## The zero of the potential in the ZORA–Dirac scaling relation

We use atomic units, exclude the rest energy from all energies, and take a fixed point nucleus of charge $Z<c$. For $V=-Z/r$, the large component of a Dirac bound state of energy $E_D$ obeys

$$\left[V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2+E_D-V}\,\boldsymbol\sigma\cdot\mathbf p\right]\psi_L=E_D\psi_L, \tag{1}$$

with $\boldsymbol\sigma$ the Pauli matrices. The zeroth-order regular approximation (ZORA) omits the energy from the denominator:

$$\left[V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2c^2-V}\,\boldsymbol\sigma\cdot\mathbf p\right]\psi=E\psi. \tag{2}$$

The scaling relation between these equations assumes that $V$ contains no additive constant.

### Where the assumption enters

Put $\mathbf r'=\lambda\mathbf r$, so that $\mathbf p=\lambda\mathbf p'$ and $Z/r=\lambda Z/r'$. Dividing (1) by $\lambda$ gives

$$\left[-\frac{Z}{r'}+\boldsymbol\sigma\cdot\mathbf p'\,\frac{c^2}{(2c^2+E_D)/\lambda+Z/r'}\,\boldsymbol\sigma\cdot\mathbf p'\right]\psi_L=\frac{E_D}{\lambda}\psi_L. \tag{3}$$

The assumption enters on matching denominators. If $V$ vanishes at infinity, the constant in the denominator of (2) is $2c^2$, which fixes the scale factor, the ZORA energy and the ZORA orbital:

$$\lambda_0=\frac{2c^2+E_D}{2c^2},\qquad E_0=\frac{2c^2E_D}{2c^2+E_D},\qquad \psi(\mathbf r)\propto\psi_L(\mathbf r/\lambda_0).$$

### Dropping the assumption

Let $V=-Z/r+\Delta$ with constant $\Delta$, and define $x=\Delta/2c^2$, with $|x|<1$. Equation (1) contains energy and potential through their difference, so its eigenvalue becomes $E_D+\Delta$ and $\psi_L$ is unchanged. Here $E_D$ still denotes the unshifted energy.

In (2) the denominator becomes $2c^2-\Delta+Z/r$. Equation (3) matches it if $(2c^2+E_D)/\lambda=2c^2-\Delta$, and then $E-\Delta=E_D/\lambda$. Hence

$$\lambda=\frac{\lambda_0}{1-x},\qquad E=E_0+\Delta-xE_0.$$

The ZORA level thus moves by $-xE_0$ more than the Dirac level. Since $\psi(\mathbf r)\propto\psi_L(\mathbf r/\lambda)$, the mean radii of the normalized functions satisfy

$$\langle r\rangle_{\rm ZORA}=\lambda\langle r\rangle_L=\lambda_0\langle r\rangle_L\left(1+x+\frac{x^2}{1-x}\right). \tag{4}$$

The first correction is a relative change $x$ of the radius, the same for every bound state. It differs from the full change by the fraction $x$ of the latter.

### The 1s contraction of Sn$^{49+}$

With $\gamma=\sqrt{1-Z^2/c^2}$, the 1s state has $E_D=-c^2(1-\gamma)$, so that

$$\lambda_0=\frac{1+\gamma}{2},\qquad E_0=-2c^2\,\frac{1-\gamma}{1+\gamma}.$$

Both Dirac radial components are proportional to $r^{\gamma-1}e^{-Zr}$. The Dirac mean radius therefore equals $\langle r\rangle_L=(2\gamma+1)/2Z$.

Define the contraction relative to the nonrelativistic radius $3/2Z$ as $C=1-2Z\langle r\rangle/3$. The Dirac value is $2(1-\gamma)/3$, while (4) gives

$$C_{\rm ZORA}=1-\frac{(1+\gamma)(2\gamma+1)}{6(1-x)}.$$

Its first-order correction is

$$\delta C=-\frac{(1+\gamma)(2\gamma+1)}{6}\,\frac{\Delta}{2c^2}.$$

For tin, $Z$ = 50, and $c$ = 137.036 gives $\gamma$ = 0.93106. As a model offset we assume $\Delta$ = 1000 eV, for which $x$ = 9.78 × 10⁻⁴.

| 1s orbital | $\langle r\rangle$ (pm) | $C$ (%) |
|---|---|---|
| Nonrelativistic | 1.5875 | 0 |
| Dirac, any $\Delta$ | 1.5146 | 4.596 |
| ZORA, $\Delta=0$ | 1.4624 | 7.885 |
| ZORA, assumed $\Delta$ | 1.4638 | 7.794 |

To first order the offset enlarges the ZORA radius by 0.00143 pm and lowers the contraction by 0.0901 percentage points. This removes 2.7% of the amount by which ZORA exceeds the Dirac contraction at $\Delta=0$. The additional level shift is $-xE_0$ = 35.7 eV. Removing the whole excess contraction requires $\lambda=1$, that is, $\Delta=-E_D$ = 35.2 keV, the offset that places the Dirac level at zero and makes (1) and (2) coincide for this state.

How well does the first-order correction describe the contraction at offsets this large? The plot shows the 1s contraction $C$ against $\Delta$ for $Z$ = 50: the full ZORA result falls almost linearly from 7.885% at $\Delta=0$ and crosses the constant Dirac value of 4.596% at $\Delta=-E_D$. The first-order line lies slightly above it, missing the fraction $x$ of the change, which is 3.4% at the crossing.

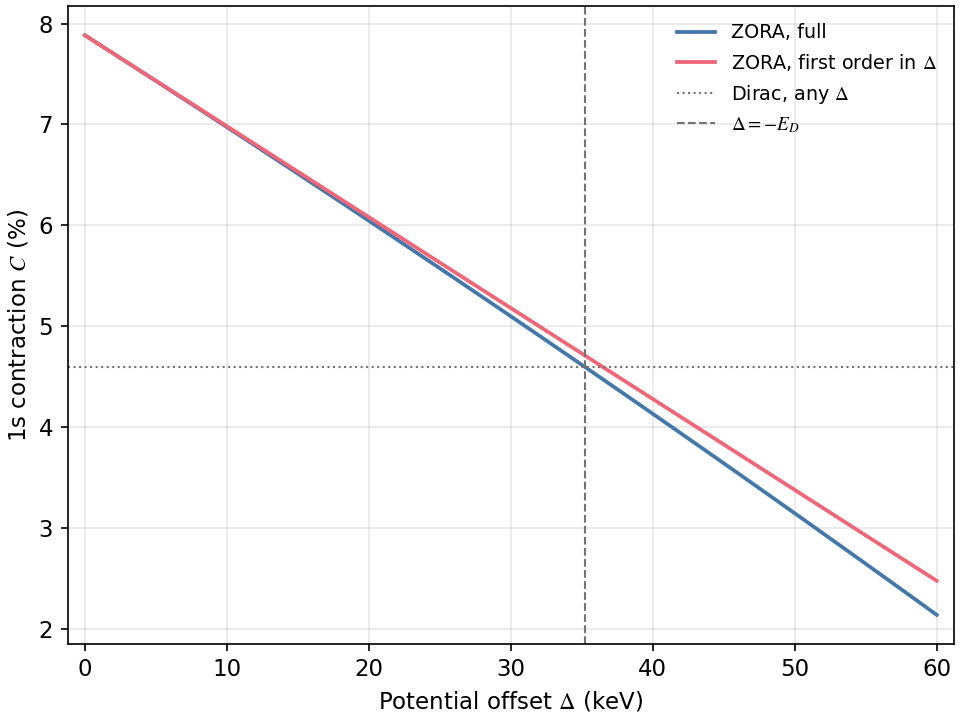

